\section*{Second virial coefficient and Boyle temperature of the square-well fluid}

\subsection*{Premises and conventions}

I want the coefficient $B_2(T)$ in the virial expansion
\begin{equation}
Z\equiv\frac{P}{\rho kT}=1+B_2(T)\,\rho+O(\rho^2)
\label{eq:virial}
\end{equation}
for a fluid of square-well particles, and the temperature at which this coefficient vanishes. Here $P$ is the pressure, $\rho$ the number density, $T$ the temperature, $k$ Boltzmann's constant and $Z$ the compressibility factor. I write $\beta=1/kT$. With this convention $B_2$ is a volume per particle, and the molar coefficient is $N_A B_2$, where $N_A$ is Avogadro's constant.

My premises are the following four.

\begin{enumerate}
\item The particles are identical and structureless, have mass $m$, and obey classical equilibrium statistical mechanics in three dimensions.
\item The potential energy is a sum over pairs, $U_N=\sum_{i<j}u(r_{ij})$, where $r_{ij}$ is the distance between the centres of particles $i$ and $j$.
\item The pair potential has a hard core of diameter $\sigma$, surrounded by a well of depth $\varepsilon>0$ that ends at $\lambda\sigma$, with $\lambda>1$. None of the three parameters depends on temperature:
\begin{equation}
u(r)=
\begin{cases}
+\infty, & r<\sigma,\\
-\varepsilon, & \sigma\le r<\lambda\sigma,\\
0, & r\ge\lambda\sigma.
\end{cases}
\label{eq:potential}
\end{equation}
\item The centres are confined to a cube of side $L>\lambda\sigma$ and volume $V=L^3$, with no other external force. I take $L\to\infty$ at fixed temperature and chemical potential, and I expand about zero density.
\end{enumerate}

Three abbreviations will recur:
\begin{equation}
b_0=\frac{2\pi\sigma^3}{3},\qquad g=\lambda^3-1,\qquad x=\frac{\varepsilon}{kT}.
\label{eq:abbrev}
\end{equation}
The volume $b_0$ is half the volume that one core excludes to the centre of another. The number $g$ is the volume of the attractive shell divided by that excluded volume. Both $g$ and $x$ are positive.

\subsection*{The cluster expansion to second order}

I start from the grand partition function at chemical potential $\mu$. Each momentum component contributes a Gaussian integral $\sqrt{2\pi mkT}$, which combines with Planck's constant $h$ in the phase-space measure to give the inverse of the thermal wavelength $\Lambda=h/\sqrt{2\pi mkT}$. In terms of the activity $z=e^{\beta\mu}/\Lambda^3$,
\begin{equation}
\Xi=\sum_{N=0}^{\infty}\frac{z^N}{N!}\,Q_N,\qquad
Q_N=\int_V d^3r_1\cdots\int_V d^3r_N\;e^{-\beta U_N},
\label{eq:grand}
\end{equation}
with $Q_0=1$ and $Q_1=V$. The pressure and density follow from the grand-canonical relations
\begin{equation}
\beta P=\lim_{L\to\infty}\frac{\ln\Xi}{V},\qquad
\rho=z\left(\frac{\partial(\beta P)}{\partial z}\right)_T .
\label{eq:thermo}
\end{equation}

Next I introduce the Mayer function $f(r)=e^{-\beta u(r)}-1$. For the potential \eqref{eq:potential} it is piecewise constant:
\begin{equation}
f(r)=
\begin{cases}
-1, & r<\sigma,\\
e^{x}-1, & \sigma\le r<\lambda\sigma,\\
0, & r\ge\lambda\sigma.
\end{cases}
\label{eq:mayer}
\end{equation}
By pair additivity the Boltzmann factor is the product $\prod_{i<j}[1+f(r_{ij})]$. I represent each term of the expanded product by a graph with one point for each particle and one bond for each factor $f$. For two particles there are two graphs, the unbonded pair and the bonded pair, so that
\begin{equation}
Q_2=V^2+\int_V d^3r_1\int_V d^3r_2\,f(r_{12}).
\label{eq:Q2}
\end{equation}

Applying $\ln(1+y)=y-y^2/2+O(y^3)$ to \eqref{eq:grand}, with $y=zQ_1+z^2Q_2/2+O(z^3)$, I get
\begin{equation}
\frac{\ln\Xi}{V}=z+c_2(L)\,z^2+O(z^3),\qquad
c_2(L)=\frac{Q_2-Q_1^2}{2V}.
\label{eq:logXi}
\end{equation}
The term $Q_1^2=V^2$ cancels the unbonded graph in \eqref{eq:Q2}. What remains in the cluster coefficient $c_2(L)$ is the connected graph, two points joined by one bond.

\subsection*{The infinite-volume limit}

To take the limit of $c_2(L)$, I change variables to $\mathbf r_1$ and the separation $\mathbf s=\mathbf r_2-\mathbf r_1$, whose Cartesian components are $s_\alpha$. At fixed $\mathbf s$, both centres lie in the cube when $\mathbf r_1$ lies in a box with sides $L-|s_\alpha|$. Integrating over $\mathbf r_1$ therefore gives
\begin{equation}
c_2(L)=\frac12\int d^3s\,f(s)\prod_{\alpha=1}^{3}\left(1-\frac{|s_\alpha|}{L}\right).
\label{eq:c2L}
\end{equation}
Wherever $f$ is nonzero, $s<\lambda\sigma<L$, so each factor of the product lies between zero and one. The product then differs from one by at most $\sum_\alpha|s_\alpha|/L$, which is at most $\sqrt3\,\lambda\sigma/L$. It follows that
\begin{equation}
|c_2(L)-c_2|\le\frac{\sqrt3\,\lambda\sigma}{2L}\,C,\qquad
c_2=\frac12\int d^3s\,f(s),
\label{eq:c2}
\end{equation}
where
\begin{equation}
C=\int d^3s\,|f(s)|=2b_0\left[1+g\,(e^x-1)\right].
\label{eq:C}
\end{equation}
Since $C$ is finite at every positive temperature, $c_2(L)$ tends to $c_2$.

I still have to justify taking this limit term by term. The Penrose--Ruelle theorem allows it under two conditions: $C$ is finite, and the potential is stable, meaning that $U_N\ge-ND$ for all configurations with a constant $D$ independent of $N$. The activity series then converges in the disc $|z|<e^{-2\beta D-1}/C$, whose radius is independent of the volume. In that disc its infinite-volume limit is analytic, with coefficients equal to the limits of the finite-volume coefficients.

Stability follows from the hard core. A configuration with overlapping cores has infinite energy and satisfies the inequality. In any other configuration, I pick one particle and consider those that lie in its well. Their cores and its own are disjoint balls of radius $\sigma/2$, all contained in a ball of radius $(\lambda+\tfrac12)\sigma$. Comparing volumes shows that the particle has at most $(2\lambda+1)^3-1$ such neighbours. Each interacting pair contributes $-\varepsilon$ and is shared by two particles, so
\begin{equation}
U_N\ge-ND,\qquad D=\frac{\varepsilon}{2}\left[(2\lambda+1)^3-1\right].
\label{eq:stability}
\end{equation}
Both conditions of the theorem are thus met.

\subsection*{From activity to density}

Equations \eqref{eq:thermo} and \eqref{eq:logXi} now give
\begin{equation}
\beta P=z+c_2z^2+O(z^3),\qquad \rho=z+2c_2z^2+O(z^3).
\label{eq:series}
\end{equation}
The density is analytic in $z$ and has unit slope at the origin, so the inverse function theorem gives an analytic $z(\rho)$ near zero density. I insert the trial form $z=\rho+A\rho^2+O(\rho^3)$ into the second series. The terms in $\rho^2$ must cancel, which fixes $A=-2c_2$. The first series becomes
\begin{equation}
\beta P=(\rho-2c_2\rho^2)+c_2\rho^2+O(\rho^3)=\rho-c_2\rho^2+O(\rho^3).
\label{eq:eliminated}
\end{equation}
Comparison with \eqref{eq:virial} identifies $B_2=-c_2$. Because $f$ is spherically symmetric, the angular integration in \eqref{eq:c2} supplies a factor $4\pi$, and
\begin{equation}
B_2(T)=-2\pi\int_0^\infty f(r)\,r^2\,dr .
\label{eq:B2general}
\end{equation}
The mass entered through $z$ and has dropped out with it.

\subsection*{Evaluation for the square well}

I split the integral \eqref{eq:B2general} at the two steps of \eqref{eq:mayer}. The region beyond the well contributes zero, and the other two regions give
\begin{equation}
\begin{aligned}
B_2&=2\pi\int_0^\sigma r^2\,dr-2\pi(e^x-1)\int_\sigma^{\lambda\sigma}r^2\,dr\\
&=\frac{2\pi\sigma^3}{3}-\frac{2\pi\sigma^3}{3}(\lambda^3-1)(e^x-1).
\end{aligned}
\label{eq:split}
\end{equation}
The first term is the positive contribution of the core, and the second is the negative contribution of the well. Taking out the common factor, I arrive at
\begin{equation}
\boxed{B_2(T)=b_0\left[1-(\lambda^3-1)\left(e^{\varepsilon/kT}-1\right)\right]}
\label{eq:B2}
\end{equation}
Under the four premises this holds at every $T>0$, since I have made no expansion in $x$. Letting either $\varepsilon\to0$ or $\lambda\to1$ removes the well and leaves the hard-sphere value $b_0$.

For a second evaluation I integrate \eqref{eq:B2general} by parts. The boundary term $r^3f(r)$ vanishes at both ends, leaving the Stieltjes integral $(2\pi/3)\int r^3\,df$. The function $f$ jumps by $e^x$ at $\sigma$ and by $1-e^x$ at $\lambda\sigma$, and it is constant elsewhere. Hence
\begin{equation}
B_2=\frac{2\pi}{3}\left[\sigma^3e^x+\lambda^3\sigma^3(1-e^x)\right]
=b_0\left[\lambda^3-(\lambda^3-1)\,e^x\right],
\label{eq:jumps}
\end{equation}
which is \eqref{eq:B2} with the bracket multiplied out.

\subsection*{The Boyle temperature}

Inverting \eqref{eq:eliminated} gives $\rho=\beta P+O(P^2)$, so \eqref{eq:virial} can be written as
\begin{equation}
Z=1+\frac{B_2(T)}{kT}\,P+O(P^2).
\label{eq:ZP}
\end{equation}
I define the Boyle temperature $T_B$ by $B_2(T_B)=0$. At this temperature the isotherm $Z(P)$ leaves the ideal-gas value with zero slope.

To establish that there is one such temperature, I differentiate \eqref{eq:B2}, using $dx/dT=-x/T$:
\begin{equation}
\frac{dB_2}{dT}=\frac{b_0\,g\,x\,e^x}{T}>0 .
\label{eq:slope}
\end{equation}
Thus $B_2$ is continuous and strictly increasing. It tends to $-\infty$ as $T\to0$ and to $b_0$ as $T\to\infty$, so it has a single zero. By \eqref{eq:ZP}, the initial slope of the isotherm is negative below $T_B$ and positive above it.

Setting the last form of \eqref{eq:jumps} to zero gives $e^{\varepsilon/kT_B}=\lambda^3/(\lambda^3-1)$. The right-hand side exceeds one, so its logarithm is positive, and
\begin{equation}
\boxed{\frac{kT_B}{\varepsilon}=\frac{1}{\ln\left[\lambda^3/(\lambda^3-1)\right]}=\frac{1}{\ln(1+1/g)}}
\label{eq:Boyle}
\end{equation}
The core diameter has cancelled, because both terms of \eqref{eq:split} scale as $\sigma^3$. The Boyle temperature is proportional to the well depth. It also rises with the well width, since $\ln(1+1/g)$ decreases as $g$ grows.

\subsection*{The van der Waals form at high temperature}

The van der Waals equation, with constants $a$ and $b$ defined per particle, is $P=\rho kT/(1-b\rho)-a\rho^2$. Dividing by $\rho kT$ and expanding the geometric series to first order in $\rho$, I find its second virial coefficient,
\begin{equation}
B_2^{\mathrm{vdW}}=b-\frac{a}{kT}.
\label{eq:vdW}
\end{equation}
For $kT\gg\varepsilon$ I put $e^x-1=x+O(x^2)$ in \eqref{eq:B2} and obtain $B_2=b_0-b_0gx+O(x^2)$. This has the form \eqref{eq:vdW}, with
\begin{equation}
b=b_0,\qquad a=b_0(\lambda^3-1)\,\varepsilon=-2\pi\int_\sigma^\infty u(r)\,r^2\,dr .
\label{eq:ab}
\end{equation}
So $b$ is four times the volume $\pi\sigma^3/6$ of one core, and $a$ is minus one half of the volume integral of the attractive potential.

With these constants, the difference between the two coefficients is
\begin{equation}
\Delta\equiv B_2^{\mathrm{vdW}}-B_2=b_0\,g\,(e^x-1-x).
\label{eq:Delta}
\end{equation}
Taylor's theorem with the Lagrange remainder gives $e^x-1-x=x^2e^\xi/2$ for some $\xi$ between $0$ and $x$. Therefore
\begin{equation}
\Delta_-<\Delta<\Delta_+,\qquad
\Delta_-=\tfrac12\,b_0\,g\,x^2,\qquad \Delta_+=\Delta_-\,e^x .
\label{eq:bounds}
\end{equation}
The van der Waals form lies above $B_2$ at every finite temperature, and the difference falls as $T^{-2}$ when $T\to\infty$.

The zero of \eqref{eq:vdW} is at $kT_B^{\mathrm{vdW}}=a/b=g\varepsilon$. To compare it with \eqref{eq:Boyle}, I write the logarithm as an integral and fold that integral about its midpoint $t_0=g+\tfrac12$:
\begin{equation}
\ln\left(1+\frac1g\right)=\int_g^{g+1}\frac{dt}{t}=\int_0^{1/2}\frac{2t_0}{t_0^2-v^2}\,dv .
\label{eq:logint}
\end{equation}
In the interior of the first interval the integrand is below $1/g$, so the logarithm is below $1/g$. In the interior of the second the integrand is above $2/t_0$, so the logarithm is above $1/t_0$. Taking reciprocals gives $g<kT_B/\varepsilon<g+\tfrac12$, that is,
\begin{equation}
0<T_B-T_B^{\mathrm{vdW}}<\frac{\varepsilon}{2k}.
\label{eq:gap}
\end{equation}
The high-temperature form therefore places the Boyle temperature too low, by less than $\varepsilon/2k$. Between the two zeros, $B_2$ is negative while $B_2^{\mathrm{vdW}}$ is positive.

\subsection*{Numerical illustration: a square-well model of nitrogen}

I represent a nitrogen molecule by a spherical square-well particle with the assumed parameters $\sigma=3.28$~\AA, $\lambda=1.58$ and $\varepsilon/k=95$~K. All the values that follow belong to this model.

From \eqref{eq:abbrev}, the shell-to-core ratio is $g=2.944$ and the core term is $b_0=73.91$~\AA$^3$, or $N_Ab_0=44.51$~cm$^3$/mol. The molar attraction constant from \eqref{eq:ab} is $N_A^2a=0.104$~J\,m$^3$/mol$^2$. Equation \eqref{eq:Boyle} gives
\begin{equation}
\frac{kT_B}{\varepsilon}=3.420,\qquad T_B=324.9\ \mathrm{K}.
\label{eq:TBnumber}
\end{equation}
The van der Waals form vanishes at $T_B^{\mathrm{vdW}}=279.7$~K. The difference of 45.2~K respects the upper bound of 47.5~K set by \eqref{eq:gap}.

In the table I evaluate \eqref{eq:B2}, \eqref{eq:vdW}, \eqref{eq:Delta} and \eqref{eq:bounds} at four temperatures. The last five columns are in cm$^3$/mol.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$T$ (K) & $x$ & $N_AB_2$ & $N_AB_2^{\mathrm{vdW}}$ & $N_A\Delta_-$ & $N_A\Delta$ & $N_A\Delta_+$\\
\hline
150 & 0.633 & -71.32 & -38.49 & 26.28 & 32.83 & 49.51\\
300 & 0.317 & -4.31 & 3.01 & 6.57 & 7.32 & 9.02\\
600 & 0.158 & 22.03 & 23.76 & 1.64 & 1.73 & 1.92\\
900 & 0.106 & 29.92 & 30.67 & 0.73 & 0.76 & 0.81\\
\hline
\end{tabular}
\end{center}

In each row $\Delta$ lies between its two bounds. The row at 300~K falls between $T_B^{\mathrm{vdW}}$ and $T_B$, and there the two coefficients have opposite signs. At this temperature the well term in \eqref{eq:split} has a magnitude of 1.097 times the core term, whereas its linearised value is 0.932 times the core term. The well thus outweighs the core, and by \eqref{eq:ZP} the compressibility factor of the model gas at 300~K initially drops below one as the pressure rises from zero.

The temperature runs from 150 to 900~K in the figure, where I plot $N_AB_2$ from \eqref{eq:B2} and $N_AB_2^{\mathrm{vdW}}$ from \eqref{eq:vdW} at fixed $\sigma=3.28$~\AA, $\lambda=1.58$ and $\varepsilon/k=95$~K. The van der Waals curve lies above the exact one throughout, so it crosses zero first, at 279.7~K against 324.9~K. The gap between the curves is widest at low temperature and closes as both rise towards the hard-sphere value $N_Ab_0=44.51$~cm$^3$/mol.

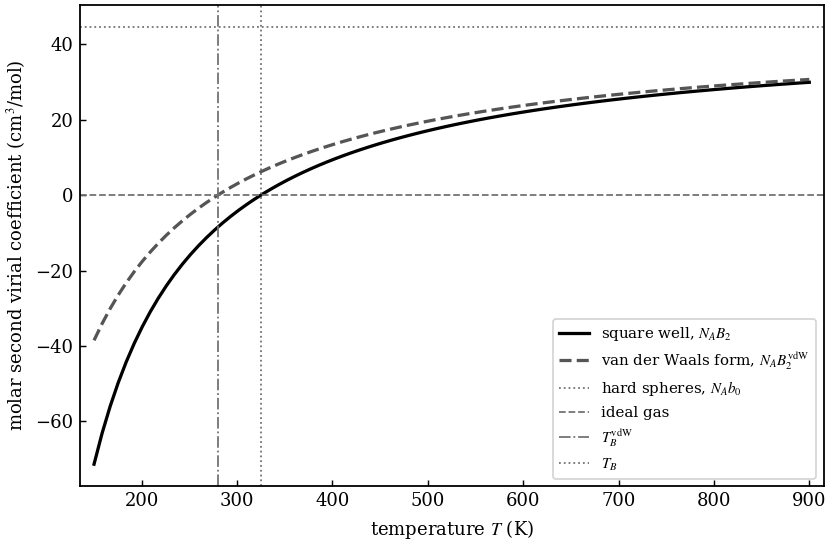

